How much silane does one monolayer on 10 µm fused silica take?

Question

I want to treat the fused silica filler of an epoxy underfill with glycidoxypropyl trimethoxysilane, and I would like to calculate the dose. The molecule is R–Si(OCH₃)₃, where R = C₆H₁₁O₂ is the glycidoxypropyl group, so its formula is C₉H₂₀O₅Si. The atomic masses are C 12.011, H 1.008, O 15.999 and Si 28.085 amu.

My batch is m = 1 kg of filler of diameter d = 10 µm. I model it as smooth spheres with an assumed density D = 2.2 g/cm³ and an assumed area s = 0.5 nm² per bound molecule.

(a) What mass of silane makes one monolayer, and how does it depend on d?

(b) If I add 10 g of silane, how many monolayers' worth is that? For which diameter would it be one monolayer?

(c) What changes if I replace a mass fraction 0.1 of the filler by fine spheres of diameter 0.5 µm?

(d) Suppose instead that the diameters are lognormal, with median 10 µm and an assumed standard deviation σ = 0.5 of ln d. Does it matter whether the median is taken by mass or by number?

(e) For the batch in (a), how much water does hydrolysis take, how much methanol comes off, and how much mass does the dried filler gain?

Answer

Take the spheres to be nonporous and separate, so that the whole geometric surface is accessible. Define s as the area of silica surface per bound molecule, the same for every particle size, and a monolayer as one molecule on each area s. The demand M is the mass of unhydrolysed silane that supplies these molecules if all of them bind. Since D and s are assumed, the numbers below belong to this model filler.

(a) The monolayer demand

Let S be the specific surface, meaning area per unit mass of filler. The batch has area A = mS and takes N = A/s molecules. That is N/N_A moles, with N_A the Avogadro constant. Multiplying by the molar mass W gives

M = m S W/(N_A s).   (1)

One sphere has area πd² and mass Dπd³/6. For equal spheres, the ratio of these is also the specific surface of the batch:

S = πd²/(Dπd³/6) = 6/(D d).   (2)

Substituting (2) into (1),

M/m = ℓ/d, with ℓ = 6W/(N_A s D).   (3)

The units of ℓ are (kg/mol)/(mol⁻¹ × m² × kg/m³) = m, so M/m is a pure number. At fixed filler mass the demand varies as 1/d: halving the diameter gives eight times as many particles, each with a quarter of the area, and so doubles the total area.

Adding the atomic masses in C₉H₂₀O₅Si gives 236.34 amu per molecule, so W = 236.34 g/mol. Then

S = 6/(2200 kg/m³ × 1.00 × 10⁻⁵ m) = 273 m²/kg

A = 1 kg × 273 m²/kg = 273 m²

N = 273 m²/(5.00 × 10⁻¹⁹ m²) = 5.45 × 10²⁰

n = N/N_A = 9.06 × 10⁻⁴ mol

M = nW = 9.06 × 10⁻⁴ mol × 236.34 g/mol = 0.214 g.

One monolayer therefore takes 0.214 g of silane, or 0.0214 % of the filler mass. The length in (3) is ℓ = 2.14 nm, and the same batch mass at other diameters needs:

d = 50 µm: S = 0.0545 m²/g, M = 0.0428 g
d = 2 µm: S = 1.36 m²/g, M = 1.07 g
d = 0.5 µm: S = 5.45 m²/g, M = 4.28 g

(b) A fixed dose

A dose M′ contains M′/M monolayer equivalents. Here

M′/M = 10 g/(0.214 g) = 46.7.

The first layer can hold 2.14 % of this dose, and the remaining 9.79 g is in excess of it. Setting M = M′ in (3) gives the diameter at which the dose is one monolayer:

d* = ℓ m/M′ = 2.14 nm × 100 = 0.214 µm.

(c) A blend of sizes

Areas add. If a mass fraction fᵢ has diameter dᵢ, it contributes the area 6mfᵢ/(D dᵢ). Hence

S = (6/D) Σ fᵢ/dᵢ = 6/(D d₃₂), where 1/d₃₂ = Σ fᵢ/dᵢ.   (4)

Equation (3) thus holds with d replaced by d₃₂, the Sauter mean diameter. If there are Nᵢ particles of size dᵢ, then fᵢ = Nᵢdᵢ³/Σ Nⱼdⱼ³, and the same mean can be written

d₃₂ = Σ Nᵢdᵢ³/Σ Nᵢdᵢ².   (5)

For your blend,

1/d₃₂ = 0.90/(10 µm) + 0.1/(0.5 µm) = 0.290 µm⁻¹,

so d₃₂ = 3.45 µm and

M = 1 kg × 2.14 nm/(3.45 µm) = 0.621 g.

This is 2.90 times the demand in (a). The fine spheres carry 69.0 % of the area and take the same share of the silane, so they need more than the coarse spheres do.

The demand of equal spheres falls as 1/d and crosses the dose M′ = 10 g at d* = 0.214 µm, while that of the blend levels off at large d towards the 0.428 g that its fine spheres take alone. Both curves show M against d on logarithmic axes for m = 1 kg, D = 2.2 g/cm³ and s = 0.5 nm². In the blend, a mass fraction 0.1 stays at 0.5 µm and d is the diameter of the rest.

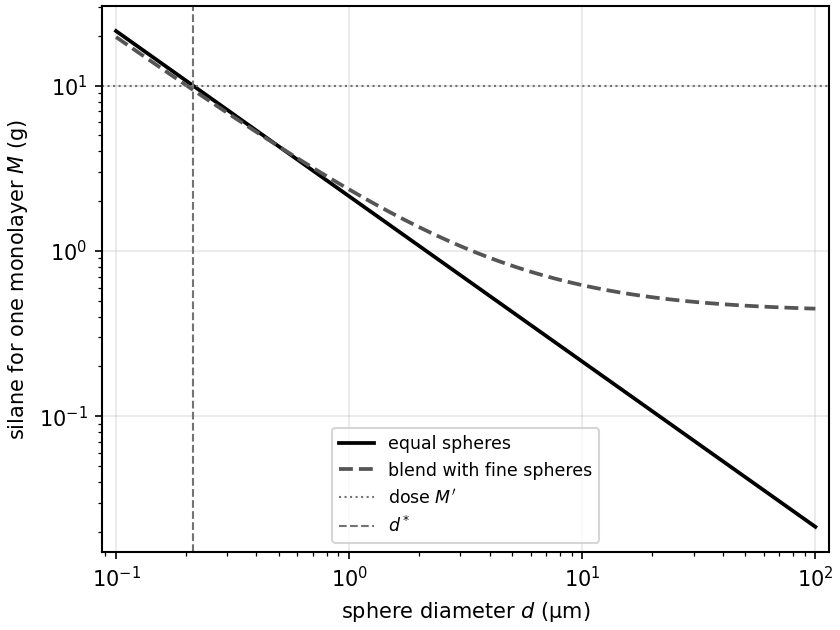

(d) A lognormal distribution

Let d₀ be the median, and let x = ln(d/d₀) have a Gaussian distribution with mean zero and standard deviation σ. Averaging dᵏ = d₀ᵏ exp(kx) over it means integrating an exponential whose exponent is

kx − x²/(2σ²) = k²σ²/2 − (x − kσ²)²/(2σ²).

The last term describes a shifted Gaussian with unchanged normalisation, so

⟨dᵏ⟩ = d₀ᵏ exp(k²σ²/2).   (6)

Write M₀ = mℓ/d₀ = 0.214 g for the demand of equal spheres of diameter d₀.

If the Gaussian describes the distribution of mass, equation (4) calls for ⟨1/d⟩. Putting k = −1 in (6),

M = M₀ exp(σ²/2) = 0.243 g.

If it describes the distribution of particle number, equation (5) gives 1/d₃₂ = ⟨d²⟩/⟨d³⟩. With k = 2 and k = 3,

M = M₀ exp(2σ² − 9σ²/2) = M₀ exp(−5σ²/2) = 0.115 g.

The two readings of the median differ in demand by the factor exp(3σ²) = 2.12. The completed square shows why: weighting a number distribution by d³ shifts its centre in x by 3σ². A number median of 10 µm therefore corresponds to a mass median of 21.2 µm, which is a coarser powder with less area per unit mass.

(e) Water, methanol and mass gain

Assume that all three methoxy groups hydrolyse and that the epoxy ring stays closed:

R–Si(OCH₃)₃ + 3 H₂O → R–Si(OH)₃ + 3 CH₃OH.

The atomic masses give W(H₂O) = 18.02 g/mol and W(CH₃OH) = 32.04 g/mol. With n = 9.06 × 10⁻⁴ mol from (a),

water taken by hydrolysis = 3n W(H₂O) = 49.0 mg

methanol released = 3n W(CH₃OH) = 87.1 mg.

Next assume that all three silanol groups condense, b of them with surface Si–OH groups and the other 3 − b with neighbouring silane molecules. Take the assumed value b = 1, which requires the surface to offer at least b/s = 2.0 Si–OH groups per nm².

Each new Si–O–Si link releases one water molecule. A link to the surface belongs to one silane molecule, while a link between neighbours is shared by two. Condensation thus returns b + (3 − b)/2 water molecules per silane, and the net consumption is (3 − b)/2.

Let the filler be weighed dry before and after treatment, with the methanol and free water removed. Its gain per mole of silane is

ΔW = W + ½(3 − b) W(H₂O) − 3 W(CH₃OH) = 158.2 g/mol.

Counting atoms gives the same result: each bound molecule adds R, one Si and (3 − b)/2 oxygen atoms, and the surface loses b hydrogen atoms. The batch gains

Δm = n ΔW = 9.06 × 10⁻⁴ mol × 158.2 g/mol = 0.143 g.

Under these premises, the 0.214 g of silane that makes one monolayer leaves the dried filler heavier by 0.143 g, which is 66.9 % of the silane mass added.